# Appendix: Bragg–Williams Gibbs energy and ordering line of the B2 phase

## 1. Premises and conventions

A binary alloy of A and B occupies a rigid body-centred cubic lattice without vacancies. The lattice splits into two simple cubic sublattices, α and β, with equal numbers of sites. Each site has $z=8$ nearest neighbours, all on the other sublattice. The derivation rests on these premises:

1. The pressure is fixed. Each nearest-neighbour bond contributes an enthalpy $e_{AA}$, $e_{BB}$ or $e_{AB}$, independent of temperature, composition and order.
2. Each sublattice has a uniform composition, and atoms occupy its sites at random (the Bragg–Williams assumption).
3. All other contributions to the molar Gibbs energy are linear in composition and independent of order.

Let $x$ be the overall mole fraction of B, with $0<x<1$. The fractions of B on the two sublattices are

$$y_\alpha=x+\eta,\qquad y_\beta=x-\eta .$$

The disordered phase A2 has $\eta=0$, and the ordered phase B2 has $\eta\neq0$. Exchanging the sublattice labels reverses the sign of $\eta$, so $\eta\ge0$ is chosen. Since site fractions lie between 0 and 1, $\eta\le\min(x,1-x)$.

All molar quantities refer to one mole of atoms. $G$ denotes the Gibbs energy of mixing relative to pure A and pure B on the same lattice, at the same temperature and pressure. The abbreviation $p=x(1-x)$ is used throughout.

## 2. Enthalpy

One mole of sites has $N_Az/2$ nearest-neighbour bonds, each joining an α site to a β site. Random occupation gives the bond probabilities

$$P_{AA}=(1-y_\alpha)(1-y_\beta),\qquad P_{BB}=y_\alpha y_\beta,$$

$$P_{AB}=y_\alpha(1-y_\beta)+y_\beta(1-y_\alpha).$$

They satisfy $P_{AA}+P_{AB}/2=1-x$ and $P_{BB}+P_{AB}/2=x$. Subtracting the enthalpies of the pure components, $(N_Az/2)[(1-x)e_{AA}+xe_{BB}]$, therefore leaves

$$H=\frac{N_Az}{2}P_{AB}\left[e_{AB}-\frac{e_{AA}+e_{BB}}{2}\right]=\frac{\Omega}{2}P_{AB},$$

with the definition

$$\Omega=N_Az\left[e_{AB}-\frac{e_{AA}+e_{BB}}{2}\right].$$

Because $y_\alpha+y_\beta=2x$ and $y_\alpha y_\beta=x^2-\eta^2$,

$$\frac{P_{AB}}{2}=x-y_\alpha y_\beta=x(1-x)+\eta^2,$$

and hence

$$H=\Omega\,[x(1-x)+\eta^2].$$

From here on $\Omega<0$: unlike neighbours are favoured, and order lowers the enthalpy.

## 3. Entropy and Gibbs energy

A sublattice with $n=N_A/2$ sites and B fraction $y$ has $n!/\{(ny)!\,[n(1-y)]!\}$ arrangements. Stirling's formula, $\ln n!=n\ln n-n+O(\ln n)$, gives the logarithm of this number as $-nf(y)$ to leading order in $n$, where

$$f(y)=y\ln y+(1-y)\ln(1-y).$$

The arrangements on the two sublattices are independent, so their entropies add. With $R=N_Ak_B$,

$$S=-\frac R2\,[f(x+\eta)+f(x-\eta)].$$

The Gibbs energy $G=H-TS$ is therefore

$$G(x,\eta)=-|\Omega|\,[x(1-x)+\eta^2]+\frac{RT}{2}\,[f(x+\eta)+f(x-\eta)].$$

## 4. Equilibrium order and the ordering line

At fixed $x$ and $T$, equilibrium minimises $G$ over $\eta$. Since $f'(y)=\ln[y/(1-y)]$,

$$f'(x+\eta)-f'(x-\eta)=\ln\frac{x+\eta}{x-\eta}+\ln\frac{1-x+\eta}{1-x-\eta}.$$

Each logarithm is twice an inverse hyperbolic tangent. The derivative of $G$ becomes

$$\frac{\partial G}{\partial\eta}=RT\,\eta\left[\Phi(\eta)-\frac{2|\Omega|}{RT}\right],$$

$$\Phi(\eta)=\frac1\eta\left[\operatorname{artanh}\frac{\eta}{x}+\operatorname{artanh}\frac{\eta}{1-x}\right].$$

The series $\operatorname{artanh}u=u+u^3/3+u^5/5+\dots$ has positive coefficients. Thus $\Phi$ increases strictly with $\eta>0$. It starts from

$$\Phi(0)=\frac1x+\frac1{1-x}=\frac1p$$

and diverges as $\eta\to\min(x,1-x)$. Two cases follow.

- If $2|\Omega|/(RT)\le1/p$, then $\partial G/\partial\eta>0$ for every $\eta>0$. The minimum is at $\eta=0$, and the phase is A2.
- If $2|\Omega|/(RT)>1/p$, the bracket vanishes at one positive value of $\eta$. The derivative changes there from negative to positive, so this value is the minimum, and the phase is B2.

The boundary between the cases is the ordering line

$$\boxed{RT_c(x)=2|\Omega|\,x(1-x)}.$$

It is a parabola symmetric about $x=1/2$, with maximum $T_c(1/2)=|\Omega|/(2R)$. At a temperature below this maximum, B2 occupies the interval $x_-<x<x_+$, where solving the quadratic equation gives

$$x_\pm=\frac12\left[1\pm\sqrt{1-\frac{2RT}{|\Omega|}}\,\right].$$

The equilibrium order obeys

$$\operatorname{artanh}\frac{\eta}{x}+\operatorname{artanh}\frac{\eta}{1-x}=\frac{2|\Omega|\eta}{RT}.$$

To find how $\eta$ vanishes at the line, expand $\Phi$ to order $\eta^2$:

$$\Phi(\eta)=\frac1p+\frac{\eta^2}{3}\left[\frac1{x^3}+\frac1{(1-x)^3}\right]+O(\eta^4).$$

The identity $x^3+(1-x)^3=1-3p$ turns the square bracket into $(1-3p)/p^3$. This is positive because $p\le1/4$. Setting $\Phi=2|\Omega|/(RT)=T_c/(pT)$ gives, just below $T_c$,

$$\eta^2=\frac{3p^2}{1-3p}\left(\frac{T_c}{T}-1\right)+O\!\left[\left(\frac{T_c}{T}-1\right)^2\right].$$

The order parameter goes continuously to zero. The entropy is consequently continuous at the line.

## 5. Absence of a two-phase region

Minimisation at fixed $x$ does not yet exclude separation into two compositions. For that, the minimised function $g(x)=\min_\eta G(x,\eta)$ must be convex.

In the variables $y_\alpha,y_\beta$, the enthalpy is $-|\Omega|[(y_\alpha+y_\beta)/2-y_\alpha y_\beta]$. Let $p_i=y_i(1-y_i)$. The second derivatives of $G$ are $RT/(2p_\alpha)$ and $RT/(2p_\beta)$ on the diagonal and $|\Omega|$ off it. Their determinant is

$$D=\frac{(RT)^2}{4p_\alpha p_\beta}-\Omega^2 .$$

Away from the ordering line, $\partial^2G/\partial\eta^2>0$ at the minimum. In A2 this derivative equals $RT/p-2|\Omega|$. In B2 it equals $RT\,\eta\,\Phi'(\eta)$. Differentiating $g'(x)=\partial G/\partial x$ along the condition $\partial G/\partial\eta=0$ gives

$$g''(x)=\frac{G_{xx}G_{\eta\eta}-G_{x\eta}^2}{G_{\eta\eta}}=\frac{4D}{G_{\eta\eta}},$$

where subscripts denote derivatives. The factor 4 is the squared Jacobian determinant of the change from $(y_\alpha,y_\beta)$ to $(x,\eta)$. The sign of $g''$ is therefore the sign of $D$.

**A2.** Here $p_\alpha=p_\beta=p$, and $RT>2|\Omega|p$ gives $D>0$.

**B2.** Write $y_\alpha=(1+\tanh a)/2$ and $y_\beta=(1+\tanh b)/2$, with $a>b$. Then $f'(y_\alpha)=2a$, $f'(y_\beta)=2b$ and $\sqrt{p_\alpha p_\beta}=1/(4\cosh a\cosh b)$. The equilibrium condition becomes

$$\frac{RT}{2|\Omega|}=\frac{y_\alpha-y_\beta}{2(a-b)}=\frac{\sinh(a-b)}{a-b}\sqrt{p_\alpha p_\beta}.$$

Since $\sinh u>u$ for $u>0$, the right-hand side exceeds $\sqrt{p_\alpha p_\beta}$, and again $D>0$.

It remains to join the two regions. All terms of the series for $\Phi$ are positive, so in B2

$$\frac{1-3p}{3p^3}\,\eta^2\le\frac{2|\Omega|}{RT}-\frac1p .$$

The right-hand side vanishes at $x_\pm$, and $\eta$ vanishes with it. Thus $g'$ is continuous across the line. Since $g''>0$ on both sides, $g'$ increases strictly over the whole interval $0<x<1$, and $g$ is strictly convex. Any mixture of two compositions has a higher Gibbs energy than the homogeneous alloy of the same mean composition. The model has no two-phase region between A2 and B2, and its ordering line is of second order at every composition.

## 6. Heat capacity and the equiatomic alloy

At fixed composition and pressure, the configurational heat capacity is

$$C=\frac{dH}{dT}=-|\Omega|\frac{d\eta^2}{dT}.$$

It is zero in A2. Just below the line, the expansion of Section 4 gives $d\eta^2/dT\to-3p^2/[(1-3p)T_c]$. Inserting $|\Omega|=RT_c/(2p)$ yields the jump, defined as the B2 value minus the A2 value:

$$\Delta C=\frac{3R}{2}\,\frac{p}{1-3p}.$$

At $x=1/2$, define $s=2\eta$, so that $0\le s\le1$. Both inverse hyperbolic tangents then equal $\operatorname{artanh}s$, and the equilibrium condition reads $2\operatorname{artanh}s=|\Omega|s/(RT)$. With $T_c=|\Omega|/(2R)$ this becomes

$$s=\tanh\!\left(\frac{sT_c}{T}\right).$$

Since $p=1/4$ gives $p/(1-3p)=1$, the heat capacity jump of the equiatomic alloy is $\Delta C=3R/2$ per mole of atoms.

## 7. Numerical illustration: the A2/B2 line in a model Fe–Si alloy

Let A be Fe and B be Si, so that $x$ is the mole fraction of Si. The interaction parameter is an assumed model value, $|\Omega|$ = 40 kJ/mol with $\Omega<0$. The results below belong to this model.

At 1000 K, the Fe-rich end of the B2 interval is $x_-$ = 0.118. An alloy with $x$ = 0.15 lies inside the interval, and its ordering temperature is $T_c$ = 1230 K.

The ordering line $RT_c(x)=2|\Omega|\,x(1-x)$ of Section 4 is plotted here for fixed $|\Omega|$ = 40 kJ/mol, with B2 below the parabola and A2 above it. The horizontal line at 1000 K cuts the parabola at $x_-$ and $x_+$, the ends of the B2 interval. The vertical line at $x$ = 0.15 meets it at the ordering temperature of the chosen alloy.

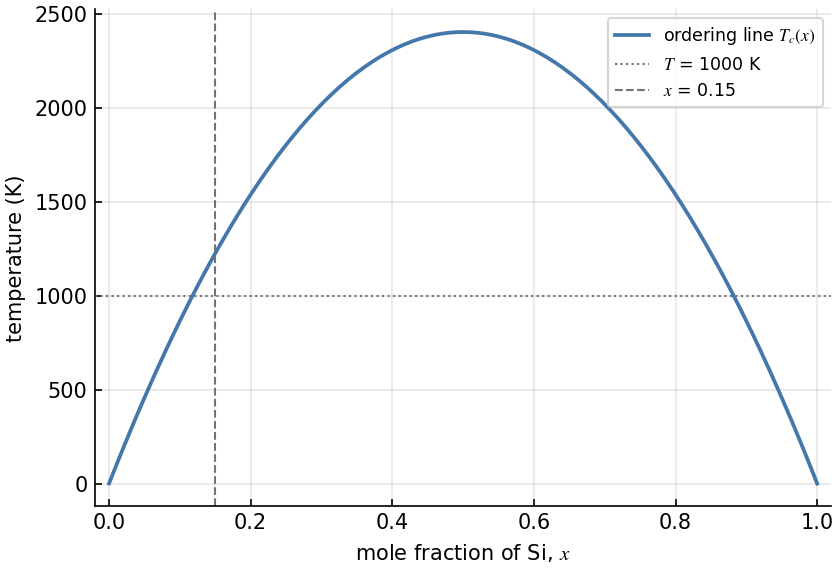

Solving the equilibrium condition for this alloy at 1000 K gives $\eta$ = 0.109. The Si fractions on the two sublattices are

- $y_\alpha$ = 0.259,
- $y_\beta$ = 0.0413.

Relative to the disordered state at the same temperature and composition, ordering changes the Gibbs energy by −50.0 J/mol. On heating through $T_c$, the configurational heat capacity falls from 2.58 J/(mol K) to zero.